# The parallel-tempering swap rule, derived twice

## Conventions and claim

I consider replicas of one classical system of $N$ atoms. Each replica sits in a slot $k$ with a fixed temperature $T_k$, where $\beta_k=1/(k_BT_k)$. In the constant-pressure (NPT) case the slot also has a fixed pressure $P_k>0$. Temperatures and pressures stay with the slots, and configurations move between them.

I write $X$ for a configuration. At fixed volume, $X$ is the list of coordinates and $dX$ is their volume element. At constant pressure, $X=(s,V)$ contains the scaled coordinates and the volume, and $dX=V^N ds\,dV$. The potential energy $U(X)$ is bounded below, and I put its zero at its minimum. The momentum vector $p$ has $f$ components with constant masses, so that

$$K(p)=\sum_{\alpha=1}^{f}\frac{p_\alpha^2}{2m_\alpha},\qquad K(\lambda p)=\lambda^2K(p).$$

The symbols $U_i$, $K_i$ and $V_i$ denote the values in slot $i$ just before an attempted swap with slot $j$.

I want to show that the exchange of $X_i$ and $X_j$ preserves equilibrium when it is accepted with probability

$$A=\min\left(1,e^{\Delta}\right),\qquad \Delta=\Delta_U+\Delta_V, \tag{1}$$

$$\Delta_U=(\beta_i-\beta_j)(U_i-U_j),\qquad \Delta_V=(\beta_iP_i-\beta_jP_j)(V_i-V_j). \tag{2}$$

At a common fixed volume, $\Delta_V$ is absent. In molecular dynamics the momenta travel with their configuration and, on acceptance, are rescaled as

$$p\;\to\;p\,\sqrt{T_{\rm new}/T_{\rm old}}. \tag{3}$$

A rejected attempt changes nothing.

## Route 1: detailed balance for the product distribution

**Target.** I take the slots to be statistically independent. With $z$ standing for all configurations and momenta, the joint density with respect to $\prod_k dX_k\,d^fp_k$ is

$$\Pi(z)=\prod_k\frac{1}{Z_k}\exp\left[-\beta_k\left(K_k+U_k+P_kV_k\right)\right]. \tag{4}$$

The $Z_k$ are the partition functions, assumed finite. At fixed volume I omit the terms $P_kV_k$.

**Move.** I propose a deterministic map $S$ containing a constant $\lambda>0$ that I will fix later:

$$S:\;(X_i,p_i;\;X_j,p_j)\;\mapsto\;(X_j,p_j/\lambda;\;X_i,\lambda p_i).$$

A second application returns $X_i$ to slot $i$ with momentum $\lambda p_i/\lambda=p_i$, and does the same for $X_j$. Thus $S$ is its own inverse.

The map also preserves the measure. The two momentum scalings contribute $\lambda^f\lambda^{-f}=1$ to the absolute Jacobian. The product $dX_i\,dX_j$ is symmetric under the exchange, including its factor $V_i^NV_j^N$ at constant pressure.

**Balance.** Let $A(z)$ be the probability of accepting the proposal made from $z$. After the attempt the system is at $z$ either because it started there and the proposal was rejected, or because it started at $Sz$ and the proposal was accepted. Since the absolute Jacobian is one, the new density is

$$\Pi'(z)=\Pi(z)\,[1-A(z)]+\Pi(Sz)\,A(Sz).$$

For this move, stationarity, $\Pi'=\Pi$, is therefore the same condition as detailed balance:

$$\Pi(z)\,A(z)=\Pi(Sz)\,A(Sz). \tag{5}$$

Because $A\le1$, the common value of the two sides cannot exceed either $\Pi(z)$ or $\Pi(Sz)$. The choice $\min[\Pi(z),\Pi(Sz)]$ reaches this bound and is symmetric under $z\leftrightarrow Sz$. The largest acceptance that satisfies (5) is then

$$A(z)=\min\left[1,\frac{\Pi(Sz)}{\Pi(z)}\right]. \tag{6}$$

**Ratio.** The factors of all other slots cancel. So does $Z_iZ_j$, which stands in both numerator and denominator because the slots keep their temperatures and pressures. What remains is

$$\begin{aligned}\ln\frac{\Pi(Sz)}{\Pi(z)}={}&\beta_i(K_i+U_i+P_iV_i)+\beta_j(K_j+U_j+P_jV_j)\\&-\beta_i(K_j/\lambda^2+U_j+P_iV_j)-\beta_j(\lambda^2K_i+U_i+P_jV_i).\end{aligned}$$

The potential energies collect into $\Delta_U$ and the volumes into $\Delta_V$:

$$\ln\frac{\Pi(Sz)}{\Pi(z)}=\Delta_U+\Delta_V+(\beta_i-\lambda^2\beta_j)K_i+\left(\beta_j-\frac{\beta_i}{\lambda^2}\right)K_j. \tag{7}$$

**Momenta.** For the kinetic energies to drop out at arbitrary momenta, both of their coefficients in (7) must vanish. The two conditions have the same solution,

$$\lambda^2=\frac{\beta_i}{\beta_j}=\frac{T_j}{T_i}.$$

The configuration going from $T_i$ to $T_j$ has its momenta multiplied by $\sqrt{T_j/T_i}$, and its partner gets the reciprocal factor. This is (3), and (6) becomes (1).

The choice $\lambda=1$ also gives a valid move, but (7) then puts $U+K$ in place of $U$ in the exponent. For Monte Carlo without momenta I set $f=0$ and obtain (1) directly.

## Route 2: counting the states of finite reservoirs

Here I use neither the Boltzmann weight (4) nor the balance condition (5). I start from isolated systems with equally probable microstates and ask what fraction of those states a one-to-one map can swap.

**Reservoirs.** Each slot is now an isolated system made of a replica and a reservoir that share a total energy $E_k$ and a total volume $V_k^{\rm tot}$. I assume a model reservoir whose density of states at energy $\varepsilon$ and volume $v$ is

$$\omega(\varepsilon,v)\propto(\varepsilon v)^c.$$

The exponent $c>0$ measures its size and is the same in every slot. The entropy $k_B\ln\omega$ gives $\beta=c/\varepsilon$ and $\beta P=c/v$. I choose

$$E_k=\frac{c}{\beta_k},\qquad V_k^{\rm tot}=\frac{c}{\beta_kP_k},$$

so that the reservoir has temperature $T_k$ and pressure $P_k$ when it holds all the energy and volume.

The measure of microstates in which the replica is at $(X,p)$ is proportional to

$$(E_k-U-K)^c\,(V_k^{\rm tot}-V)^c\;dX\,d^fp, \tag{8}$$

and is zero if either bracket is negative. At fixed volume I omit the second bracket.

**Separating the momenta.** I substitute $p=\sqrt{E_k-U}\;\xi$. Then

$$E_k-U-K(p)=(E_k-U)\,[1-K(\xi)],\qquad d^fp=(E_k-U)^{f/2}\,d^f\xi.$$

Up to a constant belonging to the slot, (8) factorises as $w_k(X)\,\phi(\xi)\,dX\,d^f\xi$, with

$$w_k(X)=\left(1-\frac{\beta_kU}{c}\right)^{c+f/2}\left(1-\frac{\beta_kP_kV}{c}\right)^{c},\qquad \phi(\xi)=[1-K(\xi)]^c. \tag{9}$$

The distribution of $\xi$ depends on neither the slot nor the configuration. I therefore let each configuration keep its $\xi$ when it moves. For the configuration that goes from slot $i$ to slot $j$, this means

$$p\;\to\;p\,\sqrt{\frac{E_j-U_i}{E_i-U_i}}. \tag{10}$$

Each reservoir takes up the change in energy and volume of the replica in its slot, so the totals are conserved.

**Counting.** I fix the two objects $(X_i,\xi_i)$ and $(X_j,\xi_j)$. They can be placed in the two slots in the present arrangement or in the exchanged one. The measures of the reservoir states compatible with these arrangements are

$$W=C\,w_i(X_i)\,w_j(X_j),\qquad W'=C\,w_i(X_j)\,w_j(X_i).$$

The common factor $C$ contains both slot constants and $\phi(\xi_i)\phi(\xi_j)$, so the momenta do not affect $W'/W$.

I require the swap to be a one-to-one, measure-preserving map of the union of these two sets onto itself. Such a map leaves the uniform distribution unchanged. Suppose it carries a measure $Q$ from the first set into the second. The room vacated in the first set must be filled from the second, so $Q\le W$ and $Q\le W'$.

This bound can be reached. I label the states of the two sets by a uniform coordinate running over $[0,W)$ and $[0,W')$ respectively. I exchange states with equal labels below $\min(W,W')$ and leave the rest in place. Since all labels are equally probable, the fraction of the present arrangement that gets swapped is

$$A_c=\frac{\min(W,W')}{W}=\min\left(1,e^{\Delta_c}\right),\qquad \Delta_c=\ln\frac{W'}{W}. \tag{11}$$

If $W'=0$, no state is swapped. Otherwise, with the abbreviation $b_k=\beta_kP_k$, (9) gives

$$\begin{aligned}\Delta_c={}&\left(c+\frac f2\right)\ln\frac{(1-\beta_iU_j/c)(1-\beta_jU_i/c)}{(1-\beta_iU_i/c)(1-\beta_jU_j/c)}\\&+c\,\ln\frac{(1-b_iV_j/c)(1-b_jV_i/c)}{(1-b_iV_i/c)(1-b_jV_j/c)}.\end{aligned} \tag{12}$$

**Large reservoirs.** I let $c$ grow while holding the temperatures, the pressures and the replica's variables fixed. With $\ln(1-y/c)=-y/c-y^2/(2c^2)+O(c^{-3})$, the first logarithm in (12) becomes

$$\frac{(\beta_i-\beta_j)(U_i-U_j)}{c}+\frac{(\beta_i^2-\beta_j^2)(U_i^2-U_j^2)}{2c^2}+O(c^{-3}).$$

The second has the same form with $b$ in place of $\beta$ and $V$ in place of $U$. Multiplying by the prefactors and factoring the differences of squares, I find

$$\begin{aligned}\Delta_c={}&\Delta_U\left[1+\frac{f+(\beta_i+\beta_j)(U_i+U_j)}{2c}\right]\\&+\Delta_V\left[1+\frac{(b_i+b_j)(V_i+V_j)}{2c}\right]+O(c^{-2}).\end{aligned} \tag{13}$$

As $c\to\infty$, (11) tends to (1). The factor in (10) tends to $\sqrt{E_j/E_i}=\sqrt{T_j/T_i}$, which is (3). No partition function has entered. In the same limit (8), divided by its slot constant, tends to $\exp[-\beta_k(K+U+P_kV)]$, so the starting point of Route 1 comes out as a result.

## Both routes on a model cluster

I take a model cluster of 20 atoms of a wiring metal, with translation and rotation removed and no volume variable. I assume that its $f=3N-6$ internal modes, here 54, are harmonic with positive frequencies. The numbers below belong to this model.

I place 8 temperatures in geometric progression from 300 K to 1200 K. The ratio of neighbours, $r=T_j/T_i$, is 1.219, and the lowest pair is 300 K and 365.7 K.

**One attempt.** For this pair I choose $U_i$ = 0.70 eV in the colder slot and $U_j$ = 0.85 eV in the hotter one. The first three rows follow Route 2 with assumed reservoir sizes, and the last follows Route 1.

Compared with the exponent $\Delta$ = -1.0425 of Route 1, the exponent $\Delta_c$ of Route 2, plotted against $c$ at these fixed temperatures and energies, is more negative, so finite reservoirs accept this swap less often. The exact form (12) lies below the expansion (13) for small reservoirs, but the two merge as $c$ grows and approach $\Delta$ with a difference that falls as $1/c$. The table gives the values at the assumed sizes $c$ = 1000, 10000 and 100000.

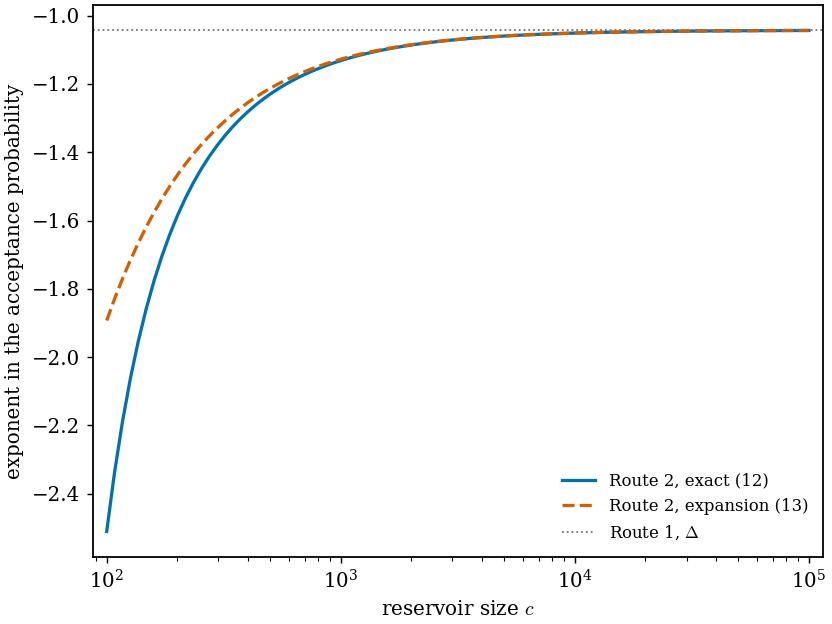

| $c$ | Exponent | Expansion (13) | Acceptance | Momentum factor, $i\to j$ |
|---|---|---|---|---|
| 1000 | -1.1315 | -1.1275 | 0.3225 | 1.1068 |
| 10000 | -1.0510 | -1.0510 | 0.3496 | 1.1044 |
| 100000 | -1.0433 | -1.0433 | 0.3523 | 1.1041 |
| Route 1 | -1.0425 | – | 0.3526 | 1.1041 |

**Mean acceptance.** From (6), $\langle A\rangle=\int\min[\Pi(z),\Pi(Sz)]\,dz$. The region $\Delta>0$ contributes its own probability. The map $S$ carries the region $\Delta<0$ onto it, so that region contributes the same amount. In this model $\Delta=0$ has zero probability, and for $T_i<T_j$ I get $\langle A\rangle=2\,\mathrm{Prob}(U_i>U_j)$.

Each $Y_k=\beta_kU_k$ is half a sum of $f$ squared standard normal variables, so it is gamma distributed with shape $a=f/2$. The ratio $t=Y_j/(Y_i+Y_j)$ then has a beta distribution with both parameters equal to $a$. The condition $U_i>U_j$ reads $t<1/(1+r)$. With $B$ the Euler beta function,

$$\langle A\rangle=\frac{2}{B(a,a)}\int_0^{1/(1+r)}[t(1-t)]^{a-1}\,dt. \tag{14}$$

The frequencies have dropped out, and every neighbouring pair of the geometric ladder has the same mean acceptance, 0.469. With unscaled momenta, $U+K$ replaces $U$ and the shape becomes $a=f$. Equation (14) then gives the lower value 0.305.

## What each route assumes

**Both routes** assume the following.

- The replicas are classical and share the same potential energy function, masses and configuration measure.
- The kinetic energy is quadratic in the momenta and independent of the configuration. This lets one scale factor remove it from the exponent.
- The pair of slots is chosen independently of the current state.
- The evolution between attempts preserves the equilibrium distribution of each slot. A swap permutes existing configurations, so new ones must come from that evolution. Both arguments establish invariance, and convergence from an arbitrary start is a separate premise.
- The largest admissible acceptance is wanted. Multiplying it by a constant between zero and one would preserve equilibrium as well.

**Route 1** assumes in addition that the target is the product (4) of normalisable canonical or isothermal-isobaric densities. It takes the proposal to be a self-inverse map with a constant momentum scale, followed by a random decision to accept or reject. It needs no model of a heat bath. The value of $\lambda$ follows from requiring that the kinetic energies cancel, and (1) then holds for any $N$ and any pair of temperatures.

**Route 2** assumes instead that the microstates of each isolated slot are equally probable, and that the energies and volumes of replica and reservoir add. It takes a continuum of reservoir states with density $(\varepsilon v)^c$, the same $c$ in both slots, and a swap that preserves the measure and carries $\xi$ along with the configuration. The acceptance probability arises from averaging over the unobserved reservoir state. At finite $c$ this route gives (10) to (12). It gives (1) and (3) in the limit $c\to\infty$, with the leading correction to the exponent displayed in (13).